# Fowler yield of internal photoemission at an Al/p-Si contact

## 1. Premises and conventions

A photon of energy $h\nu$ is absorbed in a metal that touches p-type silicon. It leaves a hot electron and a hot hole in the metal. The yield $Y$ is the number of holes that enter the silicon valence band per absorbed photon.

Energies:

- $E_F>0$ is the Fermi energy of the metal, counted from the bottom of its conduction band.
- $\varepsilon$ is the hole energy, counted downward from the Fermi level. The emptied electron state lies at $E_F-\varepsilon$ above the band bottom.
- $\phi>0$ is the barrier for holes: the valence-band edge at the interface lies $\phi$ below the Fermi level.
- $k$ without index is Boltzmann's constant in the product $kT$. Wavevectors are written $\mathbf K$ in the metal and $\mathbf Q$ in the silicon.

Premises of the model:

1. The metal band is parabolic and isotropic with mass $m$. The valence band is parabolic and isotropic, with its maximum at $\mathbf Q=0$ and hole mass $m$.
2. Densities of states and the optical matrix element are constant in energy. The occupations alone shape the hole spectrum.
3. The wavevectors of the hot holes are distributed evenly over all directions.
4. The holes reach the interface without scattering. Those that start away from it are lost.
5. The interface is flat and conserves energy and parallel wavevector. Every arriving hole for which a propagating valence state exists is transmitted.
6. $h\nu$, $\phi$ and $kT$ are small compared with $E_F$. For finite temperature, $h\nu\gg kT$ and $\phi\gg kT$ as well.

## 2. Energy spectrum of the hot holes

Let $a=-\varepsilon$ be the initial electron energy relative to the Fermi level, and
$$f(a)=\frac{1}{e^{a/kT}+1}.$$
Absorption needs a filled state at $a$ and an empty one at $a+h\nu$. By premise 2 the spectrum is proportional to
$$g=f(a)\,[1-f(a+h\nu)].$$

To normalise it, expand the difference of the occupations:
$$f(a)-f(a+h\nu)=f(a)[1-f(a+h\nu)]-f(a+h\nu)[1-f(a)].$$
Since $f/(1-f)=e^{-a/kT}$ at energy $a$, the second product equals $e^{-h\nu/kT}$ times the first. Hence
$$g=\frac{f(a)-f(a+h\nu)}{1-e^{-h\nu/kT}}.\tag{1}$$

The integral of the numerator follows from writing it as an integral of the slope:
$$\int_{-\infty}^{\infty}[f(a)-f(a+h\nu)]\,da
=\int_0^{h\nu}\!dt\int_{-\infty}^{\infty}[-f'(a+t)]\,da=h\nu .$$
The inner integral is 1, because $f$ falls from 1 to 0. Therefore
$$\int_{-\infty}^{\infty} g\,d\varepsilon=\frac{h\nu}{1-e^{-h\nu/kT}}.\tag{2}$$

In terms of $\varepsilon$,
$$g(\varepsilon)=\frac{1}{\left(1+e^{-\varepsilon/kT}\right)\left(1+e^{(\varepsilon-h\nu)/kT}\right)}.\tag{3}$$
For $T\to0$ this is 1 for $0<\varepsilon<h\nu$ and 0 outside. The holes are then spread evenly over an energy range $h\nu$.

## 3. Which holes can enter the silicon

The emptied metal state obeys
$$\frac{\hbar^2K^2}{2m}=E_F-\varepsilon.$$
Let $\theta$ be the angle between $\mathbf K$ and the interface normal that points into the silicon. The parallel part is $K_\parallel=K\sin\theta$.

A hole in the valence band has
$$\varepsilon=\phi+\frac{\hbar^2}{2m}\left(Q_\parallel^2+Q_z^2\right).$$
Premise 5 sets $Q_\parallel=K_\parallel$. Solving for the normal part gives
$$\frac{\hbar^2Q_z^2}{2m}=\varepsilon-\phi-(E_F-\varepsilon)\sin^2\theta.$$
A propagating state has real $Q_z$, so the right side must not be negative:
$$\sin^2\theta\le s,\qquad s=\frac{\varepsilon-\phi}{E_F-\varepsilon}.\tag{4}$$

For $\varepsilon<\phi$ no angle qualifies. For $\varepsilon\ge\phi$ and $s\le1$ the allowed wavevectors fill a cone of half-angle $\theta_c=\arcsin\sqrt s$. The condition $s\le1$ means $2\varepsilon\le E_F+\phi$.

## 4. Escape probability

In the metal the velocity is $\hbar\mathbf K/m$, so holes inside the cone move toward the silicon. With directions spread over the full solid angle $4\pi$, the escaping fraction is
$$P(\varepsilon)=\frac{1}{4\pi}\,2\pi\int_0^{\theta_c}\sin\theta\,d\theta
=\frac{1-\cos\theta_c}{2}=\frac{1-\sqrt{1-s}}{2}.\tag{5}$$

Put $r=\sqrt{1-s}$. Then $s=(1-r)(1+r)$ and
$$P=\frac{s}{2(1+r)}.$$
From $r\le1$ follows $P\ge s/4$. From $r\ge r^2=1-s$ follows an upper bound. Together,
$$\frac{s}{4}\le P\le\frac{s}{4}\,\frac{1}{1-s/2}.\tag{6}$$

Both bounds tend to $s/4$ for small $s$. With $\varepsilon\ll E_F$ the denominator of $s$ becomes $E_F$, so
$$P(\varepsilon)\simeq\frac{\varepsilon-\phi}{4E_F}.\tag{7}$$
One factor $1/2$ comes from the full sphere of directions. The other comes from $1-\cos\theta_c\simeq\theta_c^2/2$.

## 5. Yield at zero temperature

Let $h\nu>\phi$. The yield is the mean of $P$ over the even spectrum:
$$Y=\frac{1}{h\nu}\int_\phi^{h\nu}P(\varepsilon)\,d\varepsilon.\tag{8}$$
Inserting (7),
$$Y_0=\frac{1}{4E_F\,h\nu}\int_\phi^{h\nu}(\varepsilon-\phi)\,d\varepsilon,$$
$$\boxed{Y_0=\frac{(h\nu-\phi)^2}{8E_F\,h\nu}}\tag{9}$$

The two powers of $h\nu-\phi$ have separate origins. One is the energy range of holes above the barrier. The other is the solid angle of the escape cone, which opens in proportion to the excess energy.

The bounds (6) also bound the yield. On the lower side, $E_F-\varepsilon\le E_F$ gives $P\ge(\varepsilon-\phi)/(4E_F)$. On the upper side,
$$\frac{s}{4(1-s/2)}=\frac{\varepsilon-\phi}{4\left[E_F-\tfrac12(3\varepsilon-\phi)\right]},$$
and the bracket is smallest at $\varepsilon=h\nu$. Provided $2h\nu\le E_F+\phi$ and $\phi<E_F$,
$$Y_0\le Y\le\frac{Y_0}{1-(3h\nu-\phi)/(2E_F)}.\tag{10}$$
The ratio $Y/Y_0$ therefore tends to 1 when $h\nu/E_F\to0$. A small excess $h\nu-\phi$ does not suffice for holes: $h\nu$ itself must be small against $E_F$.

## 6. Yield at finite temperature

With the normalisation (2) and the spectrum (3),
$$Y=\frac{1-e^{-h\nu/kT}}{h\nu}\int_\phi^\infty
\frac{P(\varepsilon)\,d\varepsilon}{\left(1+e^{-\varepsilon/kT}\right)\left(1+e^{(\varepsilon-h\nu)/kT}\right)}.\tag{11}$$

**Escape probability.** Let $E_F$ grow while $h\nu$, $\phi$ and $kT$ stay fixed.

- At each fixed $\varepsilon$, $E_FP\to(\varepsilon-\phi)/4$.
- For $2\varepsilon\le E_F+\phi$, the form $P=s/[2(1+r)]$ gives $P\le s/2$. There $E_F-\varepsilon\ge(E_F-\phi)/2$, so $E_FP\le(\varepsilon-\phi)E_F/(E_F-\phi)$. This bound times the exponentially falling spectrum is integrable, and dominated convergence permits (7) under the integral.
- For $2\varepsilon>E_F+\phi$, $P\le1/2$. This part of the integral is at most $\tfrac12kT\exp\{-[(E_F+\phi)/2-h\nu]/kT\}$. It falls exponentially with $E_F$, while the rest falls as $1/E_F$.

To leading order in $1/E_F$, equation (7) may thus be used for all $\varepsilon\ge\phi$.

**Occupation factors.** For $\varepsilon\ge\phi$,
$$\frac{1-e^{-h\nu/kT}}{1+e^{-\phi/kT}}\le\frac{1-e^{-h\nu/kT}}{1+e^{-\varepsilon/kT}}\le1.\tag{12}$$
By premise 6 the lower bound tends to 1, so this factor is replaced by 1.

What remains is
$$Y_T=\frac{1}{4E_F\,h\nu}\int_\phi^\infty\frac{\varepsilon-\phi}{1+e^{(\varepsilon-h\nu)/kT}}\,d\varepsilon.$$
Substitute $x=(\varepsilon-\phi)/kT$ and define $u=(h\nu-\phi)/kT$. The exponent becomes $x-u$, and the factor $\varepsilon-\phi$ and the differential each supply one $kT$:
$$Y_T=\frac{(kT)^2}{4E_F\,h\nu}\,F(u),\qquad F(u)=\int_0^\infty\frac{x\,dx}{1+e^{x-u}}.\tag{13}$$
Compared with (9), $(h\nu-\phi)^2/2$ has become $(kT)^2F(u)$.

## 7. Closed form of the Fowler function

Differentiate $F$ with respect to $u$. The occupation depends on $x-u$, so its $u$-derivative is minus its $x$-derivative. Integration by parts, with vanishing boundary terms, gives
$$F'(u)=\int_0^\infty\frac{dx}{1+e^{x-u}}=\ln(1+e^u).\tag{14}$$

The dilogarithm is defined by
$$\mathrm{Li}_2(z)=-\int_0^z\frac{\ln(1-t)}{t}\,dt.$$
With $z=-e^u$ the chain rule gives
$$\frac{d}{du}\left[-\mathrm{Li}_2(-e^u)\right]=\ln(1+e^u).$$
This is the same derivative as in (14). Both functions vanish for $u\to-\infty$, so they agree for every real $u$:
$$\boxed{Y_T=\frac{(kT)^2}{4E_F\,h\nu}\left[-\mathrm{Li}_2\!\left(-e^{(h\nu-\phi)/kT}\right)\right]}\tag{15}$$

## 8. Limits below, at and above threshold

**Below.** For $u\le0$ the power series of the dilogarithm gives
$$F(u)=e^u-\frac{e^{2u}}{4}+\frac{e^{3u}}{9}-\dots\tag{16}$$
The terms alternate in sign and decrease in size, so $e^u-e^{2u}/4\le F(u)\le e^u$. Hence $F\to e^u$ far below threshold, and
$$Y_T\to\frac{(kT)^2}{4E_F\,h\nu}\,e^{-(\phi-h\nu)/kT}.$$

**At threshold.** Setting $u=0$ in (16) gives
$$F(0)=\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12}.$$

**Above.** From (14),
$$\frac{d}{du}[F(u)+F(-u)]=\ln\frac{1+e^u}{1+e^{-u}}=u.$$
Integrate from 0 and insert $F(0)$:
$$F(u)=\frac{u^2}{2}+\frac{\pi^2}{6}-F(-u).\tag{17}$$
For $u>0$ the last term is smaller than $e^{-u}$ by the bound below threshold. Dropping it leaves
$$Y_T\simeq\frac{(h\nu-\phi)^2+\pi^2(kT)^2/3}{8E_F\,h\nu}.\tag{18}$$
For $T\to0$ this returns (9).

## 9. Two consequences

**Barrier from a Fowler plot.** At zero temperature,
$$\sqrt{h\nu\,Y_0}=\frac{h\nu-\phi}{\sqrt{8E_F}}.$$
Plotted against $h\nu$ this is a straight line that meets the axis at $\phi$. At finite temperature and above threshold, (18) makes the ordinate proportional to $y=\sqrt{u^2+\pi^2/3}$. Its slope in $u$ is $u/y$. The tangent at $u$ meets the axis at
$$u-\frac{y^2}{u}=-\frac{\pi^2}{3u}.$$
In energy units the apparent barrier is
$$\phi_{\rm app}=\phi-\frac{\pi^2(kT)^2}{3(h\nu-\phi)}.\tag{19}$$
The tangent thus underestimates the barrier.

The tangent construction on the Fowler plot is drawn here in units of $kT$, with the yields (9) and (15) and the tangent to the finite-temperature curve at $u=3$. The zero-temperature line reaches zero at the barrier, $u=0$, while the finite-temperature curve passes smoothly through the threshold. The tangent reaches zero to the left of $u=0$, so the barrier read from it is too low.

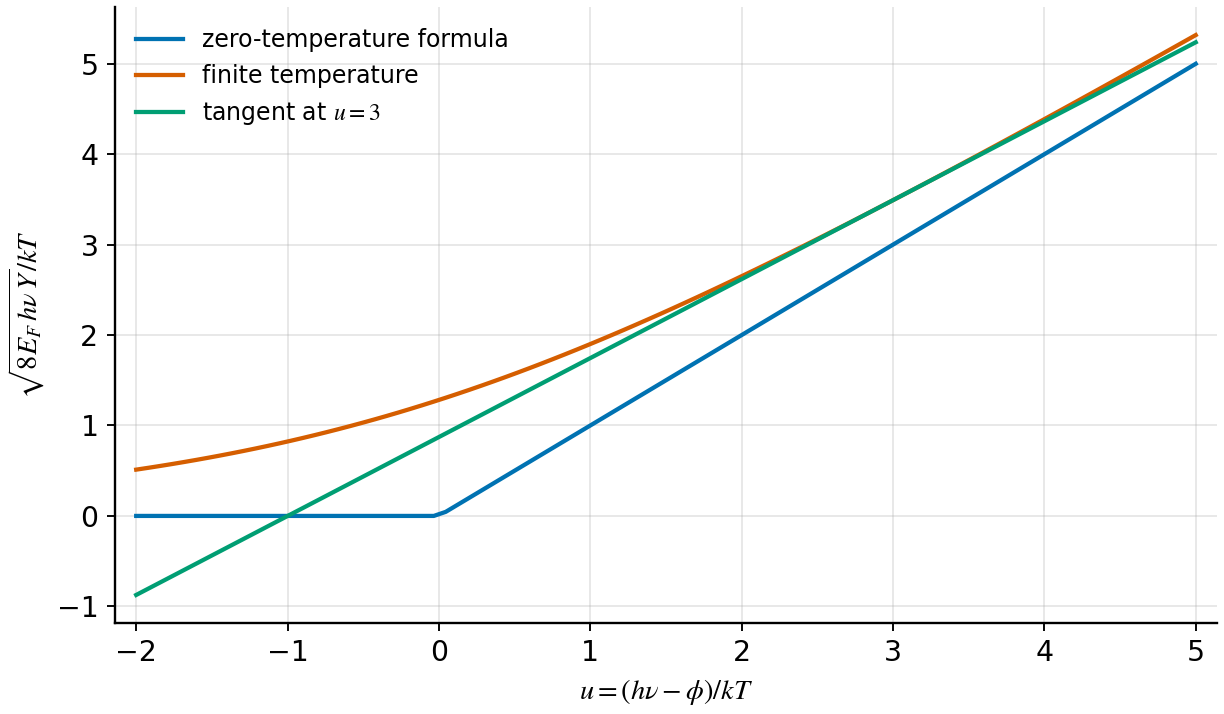

**Unequal masses.** Let the valence-band mass be $m_v$ instead of $m$. The parallel kinetic energy in the silicon is then $m/m_v$ times that in the metal, and (4) becomes $\sin^2\theta\le(m_v/m)s$. If $(m_v/m)s$ is also small, $P$ and the yields (9) and (15) gain the factor $m_v/m$.

## 10. Numerical illustration

Consider a waveguide detector with an Al/p-Si contact at a vacuum wavelength of 1550 nm and a temperature of 300 K. The model uses an assumed Fermi energy $E_F=$ 12 eV, an assumed hole barrier $\phi=$ 0.5 eV and equal masses.

**Energies.** The photon energy is $h\nu=hc/\lambda=$ 0.800 eV. It lies above the barrier and below the silicon band gap of 1.12 eV (compiled value, Wing 2021). The model lets the metal alone absorb. The thermal energy is $kT=$ 25.9 meV, so $u=$ 11.6.

**Zero-temperature formula.** Equation (9) gives $Y_0=$ 0.117 %.

**Finite-temperature formula.** The Fowler function is $F(u)=$ 68.9. Equation (15) gives $Y_T=$ 0.120 %, which exceeds $Y_0$ by 2.4 %.

**Check of the expansion.** Numerical integration of (11) with the escape probability (5) gives 0.128 %. This exceeds $Y_T$ by 6.8 %, the cost of expanding in $1/E_F$ for this model.

**Apparent barrier.** By (19), a tangent to the Fowler plot at this photon energy puts the barrier 7.3 meV too low.

**Photocurrent.** Let the guided power be 0.1 mW and the fraction absorbed in the metal an assumed 0.8. If every emitted hole is collected, the current per absorbed power is
$$\frac{I}{P_{\rm abs}}=\frac{q\,Y_T}{h\nu},$$
where $q$ is the elementary charge. The value is 1.50 mA/W, and the photocurrent is $I=$ 120 nA.